Dear colleague,

The stress intensity that you infer from the loading of a bonded wafer pair belongs to the field in the wafers. The crack tip sits in the bonding layer and has a stress intensity of its own. For a thin layer between identical solids the two are tied by

$$\frac{|K_{\rm tip}|}{|K_{\rm rem}|}=\sqrt{\frac{E_l'}{E_s'}},\qquad |K|=\sqrt{K_I^2+K_{II}^2},\qquad E'=\frac{E}{1-\nu^2}.$$

The subscript $l$ denotes the layer and $s$ the solid. The proof compares one energy integral on two contours, a tiny one around the tip and a large one through the wafers.

## Premises and conventions

1. Layer and wafers are homogeneous, isotropic and linearly elastic, free of initial stress and body force, perfectly bonded, and in static plane strain.
2. The layer has thickness $h$. Its interfaces are parallel to the axis $x_1$. The crack is straight, parallel to $x_1$, and lies inside the layer at a nonzero distance from both interfaces. Its faces carry no traction.
3. Let $L$ be the smallest of the crack length, the wafer thickness and the distances from the tip to loads and edges. The result is the limit $h/L\to0$ at fixed elastic moduli, with the crack at a fixed fraction of the layer thickness.
4. In that limit, at a fixed distance $r<L$ from the tip, the fields in the wafers tend to those of the same cracked body with the layer replaced by wafer material. In the layer at that distance, $\varepsilon_{11}$, $\sigma_{12}$ and $\sigma_{22}$ tend to the values in the adjoining solid, and $u_{2,1}$ stays bounded.

$K_{\rm rem}$ is defined as the stress intensity of this replacement body. Premise 4 is the assumption of thin-layer theory, and its content is visible from the displacement jumps across the layer ahead of the tip,

$$[u_2]\approx h\,\frac{\sigma_{22}-\lambda_l\varepsilon_{11}}{\lambda_l+2\mu_l},\qquad [u_1]\approx h\left(\frac{\sigma_{12}}{\mu_l}-u_{2,1}\right),$$

where $\lambda$ and $\mu$ are the Lamé constants. Both jumps vanish as $h\to0$ at fixed moduli, which leaves an intact homogeneous solid ahead of the tip.

The origin is at the tip, the material ahead of it is at $x_1>0$, and $\theta$ is the polar angle from $x_1$. A comma denotes a derivative, and repeated indices are summed over 1 and 2. Energies are per unit length of crack front.

## Step 1: the integral is the same on both contours

Let $\Gamma$ run counterclockwise from the lower crack face to the upper one, with outward normal $n$. Define

$$J=\int_\Gamma\left(W n_1-\sigma_{ij}n_j\,u_{i,1}\right)ds,\qquad W=\tfrac12\sigma_{ij}\varepsilon_{ij}.$$

Inside one material the moduli are constant, so $W_{,1}=\sigma_{ij}u_{i,j1}$. Equilibrium, $\sigma_{ij,j}=0$, gives $(\sigma_{ij}u_{i,1})_{,j}=\sigma_{ij}u_{i,1j}$. Hence

$$\left(W\delta_{1j}-\sigma_{ij}u_{i,1}\right)_{,j}=0 .$$

Apply the divergence theorem to each material piece between two contours. Two kinds of boundary remain besides the contours themselves:

- On an interface $n_1=0$, so the $W$ term drops out although $W$ jumps. The traction $\sigma_{i2}$ is continuous. The displacement is continuous along the whole interface, so its tangential derivative $u_{i,1}$ is continuous too. The contributions from the two sides cancel.
- On a crack face $n_1=0$ and the traction vanishes. The contribution is zero.

Therefore $J$ has the same value on every contour around the tip, whether it stays in the layer or passes through the wafers. By Rice's theorem for elastic bodies, this value is the energy release rate $G$ for straight advance of the crack.

## Step 2: the integral for a square-root field

By Williams' expansion, the leading singular field of finite energy at a traction-free crack tip in a homogeneous material is the following. Write $c=\cos(\theta/2)$, $s=\sin(\theta/2)$, $\xi=\cos\theta$ and $\kappa=3-4\nu$. The displacements, up to a rigid motion, are

$$u_1=\frac{1}{2\mu}\sqrt{\frac{r}{2\pi}}\left[K_I c(\kappa-\xi)+K_{II}s(\kappa+2+\xi)\right],$$

$$u_2=\frac{1}{2\mu}\sqrt{\frac{r}{2\pi}}\left[K_I s(\kappa-\xi)-K_{II}c(\kappa-2+\xi)\right].$$

With $S=\sin(3\theta/2)$ and $C=\cos(3\theta/2)$, Hooke's law gives

$$\begin{aligned}
\sqrt{2\pi r}\,\sigma_{11}&=K_I c(1-sS)-K_{II}s(2+cC),\\
\sqrt{2\pi r}\,\sigma_{22}&=K_I c(1+sS)+K_{II}scC,\\
\sqrt{2\pi r}\,\sigma_{12}&=K_I csC+K_{II}c(1-sS).
\end{aligned}$$

Take a circle of radius $r$, where $n=(\cos\theta,\sin\theta)$ and $ds=r\,d\theta$.

**Cross terms.** Under $\theta\to-\theta$, the components $\sigma_{11}$, $\sigma_{22}$, $u_{1,1}$ of mode I are even and $\sigma_{12}$, $u_{2,1}$ are odd. For mode II the parities are reversed. Each term in $K_IK_{II}$ is then odd in $\theta$ and integrates to zero, so the modes can be treated one at a time.

**Energy density.** In plane strain,

$$W=\frac{1}{4\mu}\left[\frac{\kappa-1}{4}(\sigma_{11}+\sigma_{22})^2+\frac12(\sigma_{11}-\sigma_{22})^2+2\sigma_{12}^2\right].$$

In mode I the sum of the normal stresses is proportional to $2c$ and their difference to $-2csS$. In mode II these are $-2s$ and $-2s(1+cC)$. Using $S^2+C^2=1$ and $sC-cS=-\sin\theta$, one finds

$$W_I=\frac{K_I^2}{16\pi\mu r}(1+\xi)(\kappa-\xi),\qquad W_{II}=\frac{K_{II}^2}{16\pi\mu r}\left[(\kappa-1)(1-\xi)+1+3\xi^2\right].$$

Over a full circle $\int d\theta=2\pi$, $\int\xi^2d\theta=\pi$, and odd powers of $\xi$ give zero. Hence

$$\int_{-\pi}^{\pi}W\cos\theta\,r\,d\theta=\frac{(\kappa-1)(K_I^2-K_{II}^2)}{16\mu}.$$

**Work term.** The tractions $T_i=\sigma_{ij}n_j$ follow from the addition theorems:

$$\sqrt{2\pi r}\,T_1=\frac{3\xi-1}{2}(K_Ic-K_{II}s),\qquad \sqrt{2\pi r}\,T_2=\frac32K_I c\sin\theta+\frac{3\xi-1}{2}K_{II}c .$$

The displacement gradients follow from $\partial_1=\cos\theta\,\partial_r-(\sin\theta/r)\,\partial_\theta$, with $c\cos\theta+s\sin\theta=c$ and $s\cos\theta-c\sin\theta=-s$:

$$2\mu\sqrt{2\pi r}\,u_{1,1}=K_Ic\left[\frac{\kappa-\xi}{2}-\sin^2\theta\right]-K_{II}s\left[\frac{\kappa+2+\xi}{2}-\sin^2\theta\right],$$

$$2\mu\sqrt{2\pi r}\,u_{2,1}=-K_Is\left[\frac{\kappa-\xi}{2}+\sin^2\theta\right]-K_{II}c\left[\frac{\kappa-2+\xi}{2}+\sin^2\theta\right].$$

Multiply these and use $c^2=(1+\xi)/2$, $s^2=(1-\xi)/2$ and $cs=\tfrac12\sin\theta$. Apart from the factor $K^2/(4\pi\mu)$, the quantity $r\,T_iu_{i,1}$ is

$$\text{mode I:}\quad \frac{(3\xi^2+\xi-2)(\kappa-\xi)}{4}-\frac{(1+\xi)(1-\xi^2)}{2},$$

$$\text{mode II:}\quad \frac{(3\xi^2-\xi)(\xi-\kappa)}{4}.$$

Their integrals over the circle are $-\pi(\kappa+3)/4$ and $-\pi(3\kappa+1)/4$, so

$$\int_{-\pi}^{\pi}T_iu_{i,1}\,r\,d\theta=-\frac{(\kappa+3)K_I^2+(3\kappa+1)K_{II}^2}{16\mu}.$$

**Sum.** Subtracting the work term from the energy term gives the same coefficient for both modes:

$$J=\frac{\kappa+1}{8\mu}\left(K_I^2+K_{II}^2\right)=\frac{|K|^2}{E'}.$$

The last equality uses $\kappa+1=4(1-\nu)$ and $\mu=E/[2(1+\nu)]$, which give $(\kappa+1)/(8\mu)=(1-\nu^2)/E$.

## Step 3: the small contour

For a finite $h$, the tip lies in homogeneous layer material. Shrink a circle around it. The less singular terms of the Williams expansion contribute nothing as the radius tends to zero, and Step 2 applies with the layer's constants:

$$J=\frac{|K_{\rm tip}|^2}{E_l'} .$$

## Step 4: the large contour

Now take a contour at a fixed distance $r<L$. It consists of two arcs in the wafers, joined to vertical segments through the layer ahead of the tip and through the two layer strips behind it. The segments have total length $h$ on each side of the tip. I must show that they drop out.

Eliminating $\varepsilon_{22}$ with Hooke's law writes the layer's energy density in the quantities that carry over from the solid:

$$W_l=\frac12\left[E_l'\varepsilon_{11}^2+\frac{\sigma_{22}^2}{\lambda_l+2\mu_l}+\frac{\sigma_{12}^2}{\mu_l}\right].$$

By premise 4 each term stays finite at fixed $r$ as $h\to0$. The same holds for the work term, since $\sigma_{11}=E_l'\varepsilon_{11}+\lambda_l\sigma_{22}/(\lambda_l+2\mu_l)$ and $u_{2,1}$ are finite. A finite integrand on segments of length $h$ contributes an amount that vanishes with $h$.

The traction terms in $W_l$ have an explicit bound. Where the remote square-root field holds, $\sigma_{22}^2+\sigma_{12}^2=|K_{\rm rem}|^2/(2\pi r)$ directly ahead of the tip. Since $\lambda_l+2\mu_l>\mu_l$, their contribution to $J$ is at most

$$\frac{h}{2\mu_l}\,\frac{|K_{\rm rem}|^2}{2\pi r}=\frac{\ell}{4\pi r}\,\frac{|K_{\rm rem}|^2}{E_s'},\qquad \ell=\frac{hE_s'}{\mu_l}.$$

This bound is small compared with $|K_{\rm rem}|^2/E_s'$ at distances $r\gg\ell$. Such distances exist within $r<L$ if $\ell\ll L$, which the limit $h/L\to0$ at fixed moduli secures.

What remains is the integral over the arcs, which tends to the $J$ of the replacement body. That body is homogeneous, so its own $J$ does not depend on $r$, and it can be evaluated on a shrinking circle by Step 2:

$$J\to\frac{|K_{\rm rem}|^2}{E_s'} .$$

## Step 5: the energy equality

Step 1 says that the two contours give one and the same $J$. In the limit of premise 3,

$$G=\frac{|K_{\rm tip}|^2}{E_l'}=\frac{|K_{\rm rem}|^2}{E_s'}\quad\Longrightarrow\quad \boxed{\;\frac{|K_{\rm tip}|}{|K_{\rm rem}|}=\sqrt{\frac{E_l'}{E_s'}}\;}$$

Three consequences matter when you interpret a test:

- If $E_l'<E_s'$, the tip intensity is smaller than the remote one, while the energy release rate is the same in both descriptions.
- Neither the layer thickness nor the height of the crack within the layer enters the limiting ratio.
- The equality is one equation for the two unknowns $K_I$ and $K_{II}$ at the tip. It fixes their combined magnitude and leaves their proportion open. If the crack lies in the midplane and the body and its loading are symmetric about that plane, $K_{II}$ vanishes in both fields, and the ratio applies to $K_I$ itself.

## Illustration: a polymer bond between glass wafers

Consider a model of a benzocyclobutene bonding layer between two glass wafers. Its elastic constants are assumed round values: $E_l=$ 3 GPa and $\nu_l=$ 0.35 for the layer, $E_s=$ 70 GPa and $\nu_s=$ 0.2 for the wafers. The numbers below are therefore results of the model.

The layer is 200 nm thick, each wafer is 0.7 mm thick, and the crack is 20 mm long. The crack lies in the midplane under symmetric opening load, and loads and edges are farther from the tip than one wafer thickness. Thus $L$ is the wafer thickness. Let the remote intensity be $K_{\rm rem}=$ 0.6 $\mathrm{MPa\,m^{1/2}}$.

1. The plane-strain moduli are $E_l'=$ 3.42 GPa and $E_s'=$ 72.9 GPa.
2. The layer's shear modulus is $\mu_l=E_l/[2(1+\nu_l)]=$ 1.11 GPa, so $\ell=$ 0.0131 mm. This is less than one twentieth of the wafer thickness, and I apply the limiting formula on that basis.
3. The ratio is $\sqrt{E_l'/E_s'}=$ 0.217.
4. The tip intensity is $K_{\rm tip}=$ 0.130 $\mathrm{MPa\,m^{1/2}}$.
5. The energy release rate is $G=K_{\rm rem}^2/E_s'=$ 4.94 J/m², and $K_{\rm tip}^2/E_l'$ gives the same value.

To compare this test with a critical stress intensity measured on the bulk layer material, use the value in item 4. To compare it with a critical energy release rate, use item 5, for which no conversion between layer and wafer is needed.

Step 5 gives the ratio of tip to remote stress intensity, plotted here against the layer's Young's modulus $E_l$, with $\nu_l=$ 0.35, $E_s=$ 70 GPa and $\nu_s=$ 0.2 held fixed. The curve is steepest for compliant layers, where the polymer bond of the model lies. It reaches one at $E_l=$ 64.0 GPa, where the plane-strain moduli of layer and wafers are equal.

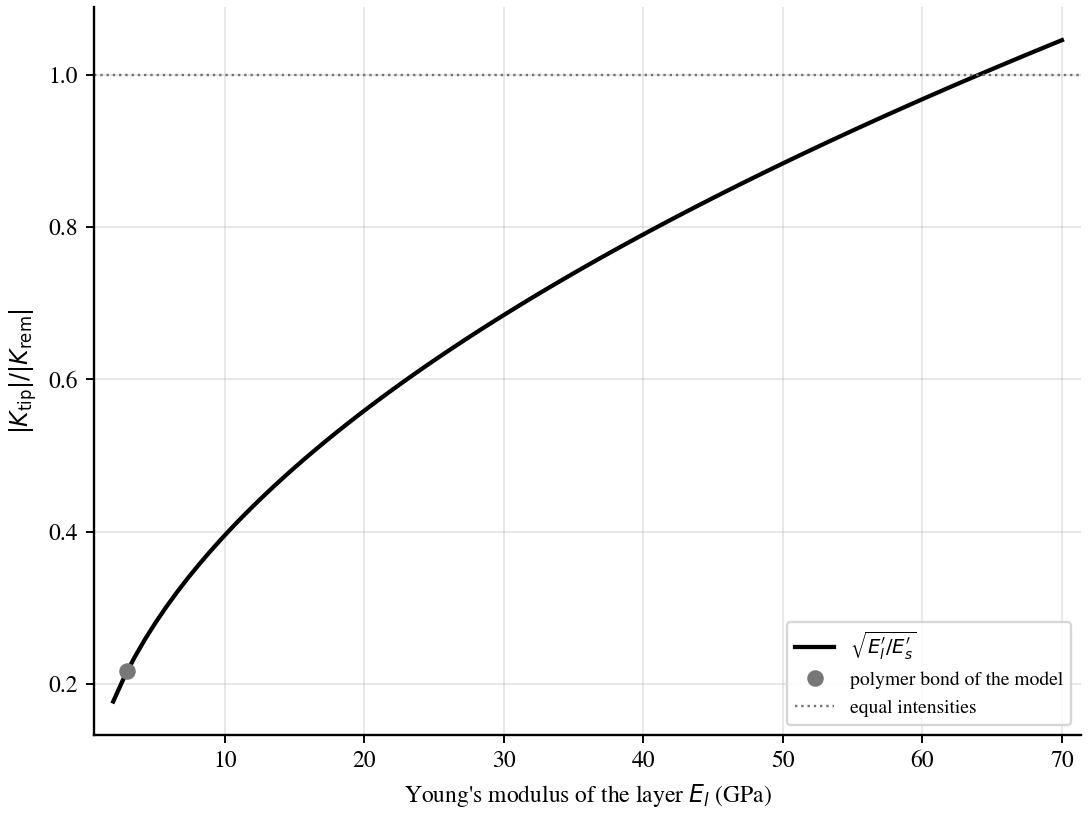

